# Leapfrog hybrid Monte Carlo for harmonic modes

## Premises

**Student:** Hybrid Monte Carlo corrects the errors of its integrator with a Metropolis test. If nearly every proposal is accepted, why should I worry about the length of the trajectory?

**Lecturer:** Because the acceptance and the change of a given observable are different averages. For a harmonic system we can calculate both, from four premises.

1. The system is classical and its potential energy is quadratic. In mass-weighted normal coordinates, $H=\frac12\sum_{j=1}^{d}(p_j^2+\omega_j^2q_j^2)$ with every $\omega_j>0$; any coordinate of zero frequency is removed. The target distribution is proportional to $e^{-\beta H}$, with $\beta=1/k_BT$.
2. One update draws all momenta afresh from the Maxwell distribution and takes $n$ leapfrog steps of size $\delta t$, in the velocity Verlet form. The end point is accepted with probability $a=\min(1,e^{-\Delta})$, where $\Delta=\beta\,\Delta H$ is the reduced energy change of the whole system. After a rejection the old positions are kept.
3. Every mode has $h_j=\omega_j\,\delta t<2$.
4. The positions are in equilibrium before the update. Angle brackets denote the average over these positions and the fresh momenta.

**Student:** The integrator moves atoms. What entitles you to apply it to modes?

**Lecturer:** A step consists of kicks, which add a multiple of the force to the momentum, and a drift, which adds a multiple of the velocity to the position. Mass weighting and the orthogonal transformation to normal coordinates are constant linear maps, so kicks and drifts keep their form. The force on a mode is $-\omega_j^2q_j$, and each mode therefore follows its own trajectory. The Metropolis test couples the modes, because it uses the sum $\Delta=\sum_j\Delta_j$ of their energy changes.

## The trajectory in closed form

**Lecturer:** Take one mode, drop its index, and set $x=\sqrt\beta\,\omega q$ and $y=\sqrt\beta\,p$. Its reduced energy is $(x^2+y^2)/2$. By premises 2 and 4, the components of $z=(x,y)^T$ start as independent Gaussian variables of zero mean and unit variance. A half kick $y\to y-hx/2$, a drift $x\to x+hy$ and a second half kick multiply $z$ by

$$
M=\begin{pmatrix}1&0\\-h/2&1\end{pmatrix}\begin{pmatrix}1&h\\0&1\end{pmatrix}\begin{pmatrix}1&0\\-h/2&1\end{pmatrix}
=\begin{pmatrix}1-h^2/2&h\\-h(1-h^2/4)&1-h^2/2\end{pmatrix}.
$$

Its determinant is 1. For $0<h<2$ define an angle $0<\theta<\pi$ and a positive number $\chi$ by

$$
\cos\theta=1-\frac{h^2}{2},\qquad \chi=\sqrt{1-\frac{h^2}{4}}.
$$

Then $\sin^2\theta=h^2-h^4/4$, so $\sin\theta=h\chi$. The off-diagonal entries of $M$ become $\sin\theta/\chi$ and $-\chi\sin\theta$. Hence $M$ rotates the pair $(\chi x,y)$ through the angle $\theta$, and $n$ steps rotate it through $n\theta$. With primes marking the proposed end point,

$$
z'=M^nz,\qquad M^n=\begin{pmatrix}c&s/\chi\\-\chi s&c\end{pmatrix},\qquad c=\cos n\theta,\quad s=\sin n\theta. \tag{1}
$$

**Student:** Is the condition $h<2$ more than a convenience for defining $\theta$?

**Lecturer:** It is the condition for bounded trajectories. For $h>2$ the trace $2-h^2$ is below $-2$, so one eigenvalue is real with modulus above 1. At $h=2$ the matrix is a Jordan block with eigenvalue $-1$, and $M^n$ grows linearly with $n$.

**Student:** And why should premise 4 survive an update, when the trajectory does not conserve $H$?

**Lecturer:** Let $F=\mathrm{diag}(1,-1)$ reverse the momentum. Equation (1) gives $FM^nF=M^{-n}$, so the map $z\to FM^nz$, applied to all modes, is its own inverse and preserves volume. The reversal does not change $H$. The probability flux from a point to its image is proportional to $e^{-\beta H}a=\min(e^{-\beta H},e^{-\beta H'})$, which is symmetric in the two points. After integrating over momenta, the chain of positions obeys detailed balance, and equilibrium is preserved.

## The mean energy error

**Lecturer:** A rotation preserves length, so $\chi^2x^2+y^2$ is constant along the trajectory. The reduced energy is half this constant plus $h^2x^2/8$. The energy change of the mode is therefore

$$
\Delta_j=\frac{h^2}{8}\left(x'^2-x^2\right). \tag{2}
$$

Since $x'=cx+(s/\chi)y$, with $x$ and $y$ independent,

$$
\langle x'^2\rangle=c^2+\frac{s^2}{\chi^2}=1+\varepsilon,\qquad
\varepsilon=\frac{s^2}{\chi^2}-s^2=\frac{s^2h^2}{4\chi^2}.
$$

The average of (2) is $h^2\varepsilon/8$, which is our first result:

$$
\boxed{\;\mu_j\equiv\beta\langle\Delta H_j\rangle=\frac{h_j^4\,\sin^2 n\theta_j}{32\,(1-h_j^2/4)}\;} \tag{3}
$$

This is an average over proposals, before the Metropolis test. It oscillates with $n$ and stays at or below $h^4/(32\chi^2)$ however long the trajectory is.

**Student:** It cannot be negative, and that looks wrong. Every trajectory that gains energy has a reversed partner that loses the same amount.

**Lecturer:** The partners have different weights. If the forward trajectory gains $\Delta$, the reversed one starts at the higher energy, and its starting point is less probable by the factor $e^{-\Delta}$. The pair contributes to the mean in proportion to $\Delta(1-e^{-\Delta})$, which is non-negative for either sign of $\Delta$.

## From the energy error to the acceptance

**Student:** The acceptance is a nonlinear function of $\Delta$. A mean value cannot determine it.

**Lecturer:** Here the list of means $\mu_j$ determines the whole distribution. Write $G=(M^n)^TM^n$, so that $\Delta_j=\frac12z^T(G-\mathbb 1)z$. We have $\det G=1$, and averaging $\Delta_j$ gives $\operatorname{tr}G=2+2\mu_j$.

Multiplying the Gaussian weight $e^{-z^Tz/2}$ by $e^{-t\Delta_j}$ gives $e^{-z^TQz/2}$, with $Q=(1-t)\mathbb 1+tG$. The real part of $Q$ is positive definite for $0\le\operatorname{Re}t\le1$, so the Gaussian integrals converge there. The determinant of $Q$ is

$$
D_j=(1-t)^2+t(1-t)\operatorname{tr}G+t^2=1+2\mu_j\,t(1-t),
$$

and the Gaussian integrals are

$$
\langle e^{-t\Delta_j}\rangle=D_j^{-1/2},\qquad
\langle zz^Te^{-t\Delta_j}\rangle=D_j^{-1/2}\,Q^{-1}. \tag{4}
$$

The modes are independent before the test, so $\langle e^{-t\Delta}\rangle$ is the product of the factors $D_j^{-1/2}$.

**Student:** That handles exponentials, but $\min(1,e^{-\Delta})$ has a kink.

**Lecturer:** We can write it as a superposition of exponentials. Start from $a=e^{-\Delta/2}e^{-|\Delta|/2}$ and use the Fourier representation

$$
e^{-|\Delta|/2}=\frac1{2\pi}\int_{-\infty}^{\infty}\frac{e^{-i\xi\Delta}}{\xi^2+1/4}\,d\xi .
$$

The substitution $\xi=\frac12\cot\varphi$ gives $\xi^2+\frac14=1/(4\sin^2\varphi)$ and $d\xi/(\xi^2+\frac14)=-2\,d\varphi$. Therefore

$$
a=\frac1\pi\int_0^\pi e^{-t\Delta}\,d\varphi,\qquad t=\frac{1+i\cot\varphi}{2}. \tag{5}
$$

On this line $|e^{-t\Delta}|=e^{-\Delta/2}$. That has a finite average, even when multiplied by the modulus of a polynomial in the coordinates and momenta, so Fubini's theorem lets us average under the integral. Also $t(1-t)=1/(4\sin^2\varphi)$, so every $D_j$ is real and positive, and the positive square root applies by continuity from $t=1/2$. Define

$$
D_j=1+\frac{\mu_j}{2\sin^2\varphi},\qquad W=\prod_{j=1}^dD_j^{-1/2}.
$$

Both are symmetric about $\varphi=\pi/2$, and the mean acceptance is

$$
A\equiv\langle a\rangle=\frac2\pi\int_0^{\pi/2}W\,d\varphi. \tag{6}
$$

**Student:** Then what does "high acceptance" require? Is it enough that each $\mu_j$ is small?

**Lecturer:** It requires their sum, $\mu_{\rm tot}=\sum_j\mu_j$, to be small. For non-negative numbers $u_j$ we have $1+\sum u_j\le\prod(1+u_j)\le\exp\sum u_j$. Taking $u_j=\mu_j/(2\sin^2\varphi)$ gives

$$
\exp\left(-\frac{\mu_{\rm tot}}{4\sin^2\varphi}\right)\le W\le\left(1+\frac{\mu_{\rm tot}}{2\sin^2\varphi}\right)^{-1/2}.
$$

Integrate the left side with Craig's formula, $\operatorname{erfc}b=\frac2\pi\int_0^{\pi/2}e^{-b^2/\sin^2\varphi}d\varphi$ for $b\ge0$. On the right side, taking $\cos\varphi$ as the variable gives $\frac2\pi\arcsin[(1+\mu_{\rm tot}/2)^{-1/2}]$, which can be rewritten as an arctangent. The result is

$$
\operatorname{erfc}\frac{\sqrt{\mu_{\rm tot}}}{2}\;\le\;A\;\le\;1-\frac2\pi\arctan\sqrt{\frac{\mu_{\rm tot}}{2}}. \tag{7}
$$

Thus $A\to1$ is equivalent to $\mu_{\rm tot}\to0$.

## Correlation between successive states

**Student:** From (1) I get $\langle xx'\rangle=c$ at once. But that is the correlation with the proposal, and rejections depend on $x$ through (2). I do not see how you can just ignore them.

**Lecturer:** We keep them. Let $f$ be a function of the positions, and let $\rho_f$ be its normalised correlation between successive states of the chain. Both states have the equilibrium variance, so the mean square change of $f$ in one update is $2(1-\rho_f)\operatorname{Var}f$. A rejection contributes no change, and an acceptance contributes $(f'-f)^2$. Hence

$$
1-\rho_f=\frac{\langle a\,(f'-f)^2\rangle}{2\operatorname{Var}f}. \tag{8}
$$

Rescaling $f$ does not alter $\rho_f$, so we may use $x$ for $q$ and $x^2$ for $q^2$.

First take $f=x$, with variance 1. The proposed change is $x'-x=v^Tz$, where $v=(c-1,\;s/\chi)^T$. By (4) we need $v^TQ^{-1}v$. For $2\times2$ matrices the adjugate is a linear function of the matrix, and the adjugate of $G$ is $G^{-1}$, so

$$
Q^{-1}=\frac{(1-t)\mathbb 1+tG^{-1}}{D_j}.
$$

Now $v^TG^{-1}v$ is the squared length of $(M^{-n})^Tv$. Equation (1), with $s$ replaced by $-s$, gives $(M^{-n})^Tv=(1-c,\;s/\chi)^T$, which has the same length as $v$. The two terms therefore combine to $v^TQ^{-1}v=|v|^2/D_j$, where

$$
|v|^2=(1-c)^2+s^2+\varepsilon=2(1-c)+\varepsilon .
$$

Each of the other modes supplies its factor from (4), so $\langle(x'-x)^2e^{-t\Delta}\rangle=|v|^2W/D_j$. Inserting this into (5) and (8) gives

$$
\rho_q=1-\left(1-c+\frac\varepsilon2\right)U_j,\qquad
U_j=\frac2\pi\int_0^{\pi/2}\frac{W}{D_j}\,d\varphi. \tag{9}
$$

**Student:** For $f=x^2$ you will need fourth moments with that complex weight.

**Lecturer:** Equation (2) supplies them. It says that $x'^2-x^2=8\Delta_j/h^2$, and a unit Gaussian has $\operatorname{Var}x^2=2$. So (8) becomes $1-\rho_{q^2}=16\langle a\Delta_j^2\rangle/h^4$. Two derivatives of the first formula in (4) with respect to $t$ give

$$
\langle\Delta_j^2e^{-t\Delta_j}\rangle=2\mu_jD_j^{-1/2}\left[\frac1{D_j}+\frac{3\mu_j(1-2t)^2}{2D_j^2}\right].
$$

On the line used in (5), $(1-2t)^2=-\cot^2\varphi$. By (3), the prefactor is $32\mu_j/h^4=s^2/\chi^2=s^2+\varepsilon$. Including the other modes as before, we obtain

$$
\rho_{q^2}=1-(s^2+\varepsilon)V_j,\qquad
V_j=\frac2\pi\int_0^{\pi/2}W\left[\frac1{D_j}-\frac{3\mu_j\cot^2\varphi}{2D_j^2}\right]d\varphi. \tag{10}
$$

Equations (9) and (10) hold at any acceptance under our four premises. Since $D_j\ge1$ and the subtracted term is non-negative, $V_j\le U_j\le A$.

**Student:** Then show me that they reduce to something simple when $A\to1$.

**Lecturer:** By (7), that limit sends $\mu_{\rm tot}$ to zero. The integrands of $U_j$ and $V_j$ then tend to 1 at every $\varphi>0$. They are bounded, because $W\le1$ and $\mu_j\cot^2\varphi\le2(D_j-1)$. Dominated convergence gives $U_j\to1$ and $V_j\to1$.

For $\varepsilon$, its definition and (3) give $\varepsilon^2=2\mu_j(s^2+\varepsilon)\le2\mu_j(1+\varepsilon)$, which forces $\varepsilon\to0$. So at high acceptance

$$
\boxed{\;\rho_q\to\cos n\theta,\qquad \rho_{q^2}\to\cos^2n\theta\;} \tag{11}
$$

## Resonant modes

**Student:** Then I would choose $n\theta=\pi$. The energy error of that mode vanishes, and successive values of $q$ are anticorrelated, which helps the average of $q$ to converge.

**Lecturer:** It does nothing for the average of $q^2$. If $n\theta=\nu\pi$ with $\nu$ an integer, equation (1) gives $M^n=(-1)^\nu\mathbb 1$. The fresh momentum has no effect on the end position. An acceptance gives $x'=\pm x$ and a rejection leaves $x$ as it was, so $x^2$ keeps its initial value for the entire run. The potential energy of the mode is $k_BT\,x^2/2$, and its average along the run is that initial value instead of $k_BT/2$.

The acceptance does not reveal this. The mode has $\mu_j=0$ and $D_j=1$, so it drops out of (6). For odd $\nu$, equation (9) gives $\rho_q=1-2A$, which tends to $-1$ at high acceptance, while (10) gives $\rho_{q^2}=1$. The equilibrium distribution is preserved, but the chain is not ergodic.

**Student:** That needs a coincidence. If I miss the resonance slightly, the mode moves again.

**Lecturer:** It moves, and we can bound how slowly. Define the integrated autocorrelation time $\tau_f$ by saying that the mean of $f$ over $L$ updates has variance $\tau_f\operatorname{Var}f/L$ as $L\to\infty$. Independent samples have $\tau_f=1$ in this convention.

Detailed balance makes the transition operator self-adjoint. By the spectral theorem, the correlation at lag $k$ is $\int\lambda^k\,dP(\lambda)$ for a probability measure $P$ on $[-1,1]$, whose mean is $\rho_f$. Summing the geometric series over lags and applying Jensen's inequality to the resulting convex function gives

$$
\tau_f=\int\frac{1+\lambda}{1-\lambda}\,dP(\lambda)\;\ge\;\frac{2}{1-\rho_f}-1. \tag{12}
$$

Now write $n\theta=\nu\pi+\eta$, so that $s^2=\sin^2\eta\le\eta^2$. Equation (10) and $V_j\le A$ give $1-\rho_{q^2}\le A\eta^2/\chi^2$, and therefore

$$
\tau_{q^2}\ge\frac{2\chi^2}{A\,\eta^2}-1. \tag{13}
$$

The definitions of $\theta$ and $\chi$ give $\chi=\cos(\theta/2)$. At fixed $n$ and $\nu$ with $0<\nu<n$, it tends to the positive value $\cos(\nu\pi/2n)$ as $\eta\to0$. Near such a resonance, the run length required for a given error in $\langle q^2\rangle$ therefore diverges at least as fast as $1/\eta^2$. This bound needs no assumption of high acceptance.

## Randomising the number of steps

**Student:** Why not pick an $n$ that avoids all the resonances?

**Lecturer:** You can if the spectrum leaves room. But suppose a multiple of $\pi$ lies between the smallest and largest phases $n\theta_j$ of a band. Then some mode has $|\eta|$ no larger than half the widest gap between neighbouring phases in that band, and the bound (13) for that mode diverges as the band fills in.

Instead, draw $n$ at each update, uniformly from $K$ consecutive integers with mean $\bar n$, and independently of the state. A mixture of transition probabilities with fixed weights inherits detailed balance from its members. The acceptance and the lag-one correlations are then the averages of (6), (9) and (10) over $n$, which I mark with a bar. The geometric sum $\sum_ne^{2in\theta}=e^{2i\bar n\theta}\sin K\theta/\sin\theta$, together with $s^2=(1-\cos2n\theta)/2$, gives

$$
\overline{s^2}=\frac12-\frac{\cos(2\bar n\theta)\,\sin K\theta}{2K\sin\theta}\;\ge\;\frac12-\frac1{2K\sin\theta}. \tag{14}
$$

For $K\ge2$ no mode is frozen, since two consecutive resonant values of $n$ would make $\theta$ a multiple of $\pi$, whereas $0<\theta<\pi$. When $K\sin\theta\gg1$, the average approaches $1/2$ whatever the value of $\bar n$.

**Student:** Equation (12) is a lower bound. A smaller lag-one correlation does not prove that $\tau$ is short.

**Lecturer:** For the limiting chain of (11) we can compute every lag. Its update is $x'=cx+sy$, with no rejections. Averaging over $y$ and $n$ at fixed $x$ turns $x'^2-1$ into $\overline{c^2}\,(x^2-1)$. Repeating the step shows that the correlation at lag $k$ is $(\overline{c^2})^k$. Its sum gives $\tau_{q^2}=2/\overline{s^2}-1$, which is 3 when $\overline{s^2}=1/2$.

**Student:** Does that also rescue the slowest modes, near $\nu=0$?

**Lecturer:** Not if the trajectories are all short compared with their period. From $s^2\le n^2\theta^2$ and (10) we get $1-\rho_{q^2}\le\overline{n^2}\,\theta^2/\chi^2$. By (12), such a mode stays slow as long as $\overline{n^2}\,\theta^2\ll\chi^2$, so it needs longer trajectories.

## A diatomic chain with Na and Cl masses

**Student:** Show me a case in which the acceptance is high and a mode still fails to mix.

**Lecturer:** Take a model ring of $N=$ 12 cells, with alternating masses $m_1=$ 22.99 amu for Na and $m_2=$ 35.45 amu for Cl. Nearest neighbours are joined by springs of an assumed stiffness $\kappa=$ 10 N/m, so the numbers that follow belong to this model. The displacements $u_r$ and $w_r$ along the chain in cell $r$ obey

$$
m_1\ddot u_r=\kappa(w_r+w_{r-1}-2u_r),\qquad m_2\ddot w_r=\kappa(u_{r+1}+u_r-2w_r).
$$

A wave proportional to $e^{2\pi i\ell r/N}$, with $\ell=0,\dots,N-1$, solves these equations if $(2\kappa-m_1\omega^2)(2\kappa-m_2\omega^2)=4\kappa^2\cos^2(\pi\ell/N)$. The roots are

$$
\omega_\pm^2=\kappa\left[\frac1{m_1}+\frac1{m_2}\pm\sqrt{\left(\frac1{m_1}+\frac1{m_2}\right)^2-\frac{4\sin^2(\pi\ell/N)}{m_1m_2}}\,\right].
$$

The upper sign gives the optical branch and the lower sign the acoustic branch. The indices $\ell$ and $N-\ell$, when distinct, give a pair of real modes of equal frequency. Removing the acoustic mode $\ell=0$, which is a translation, leaves 23 modes. We need no temperature, because $\beta$ has dropped out of the right sides of (3), (6), (9) and (10).

Choose $\delta t=$ 20 fs and $n=$ 6. The largest $h$ is 0.588, so premise 3 holds. Summing (3) over the modes gives $\mu_{\rm tot}=$ 0.00485. Equation (6) gives $A=$ 0.9616, between the bounds 0.9607 and 0.9687 from (7).

Here are five of the modes. The correlations come from (9) and (10), each beside its limit (11). The last column is (14) for $n$ drawn from the $K=7$ integers from 3 to 9, which have the same mean as our fixed $n$.

| Mode | $n\theta/\pi$ | $\cos n\theta$ | $\rho_q$ | $\cos^2n\theta$ | $\rho_{q^2}$ | $\overline{s^2}$ |
|---|---|---|---|---|---|---|
| acoustic, $\ell=1$ | 0.143 | 0.901 | 0.904 | 0.8111 | 0.8181 | 0.203 |
| acoustic, $\ell=6$ | 0.708 | -0.608 | -0.552 | 0.3699 | 0.3799 | 0.527 |
| optical, $\ell=6$ | 0.882 | -0.932 | -0.858 | 0.8690 | 0.8679 | 0.511 |
| optical, $\ell=4$ | 0.994 | -1.000 | -0.923 | 0.9996 | 0.9996 | 0.569 |
| optical, $\ell=0$ | 1.139 | -0.906 | -0.830 | 0.8203 | 0.8146 | 0.570 |

**Student:** The optical band runs from $\ell=6$ to $\ell=0$, and its phases straddle $\pi$. The pair at $\ell=4$ is strongly anticorrelated in $q$, yet its $q^2$ hardly changes.

**Lecturer:** Its detuning is $\eta=$ -0.0190. Inserting its $\rho_{q^2}$ into (12) gives a lower bound of 5390 updates for $\tau_{q^2}$, although 96.2 percent of the proposals are accepted.

Now draw $n$ from 3 to 9. Averaging (6) over these values lowers the acceptance to 0.924. Averaging (10) lowers $\rho_{q^2}$ for that pair from 0.9996 to 0.459. By (8), for the same mean number of leapfrog steps, the mean square change of its $q^2$ per update is larger by a factor of 1460.

The peak at which $q^2$ freezes lies inside the optical band, between the vertical lines, and it disappears when $n$ is drawn at random. The curves show the high-acceptance limit of $\rho_{q^2}$ against the phase of a mode: $\cos^2n\theta$ from (11) for fixed $n=$ 6, and $1-\overline{s^2}$ from (14) for $n$ from 3 to 9. Both tend to 1 at small phase, so the slowest modes still need longer trajectories.

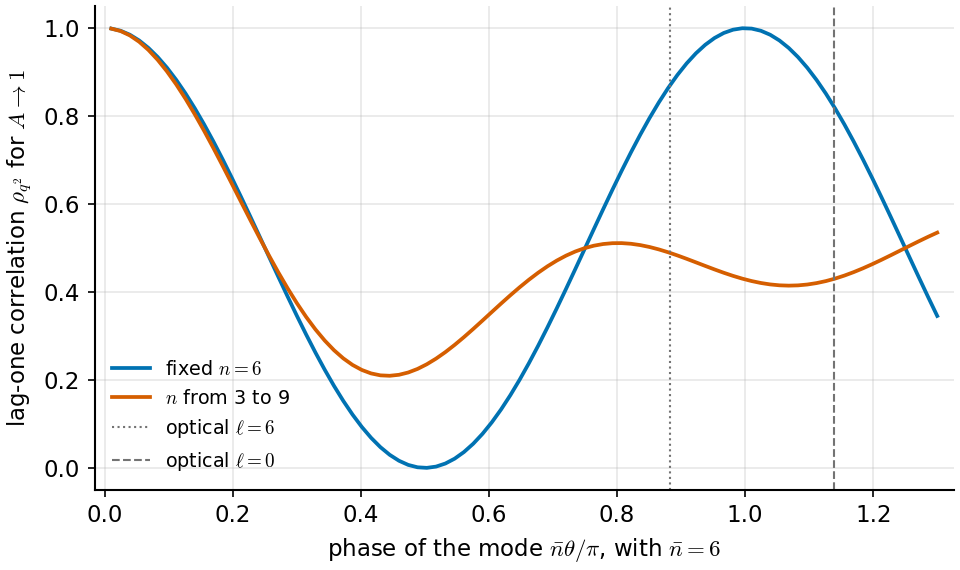

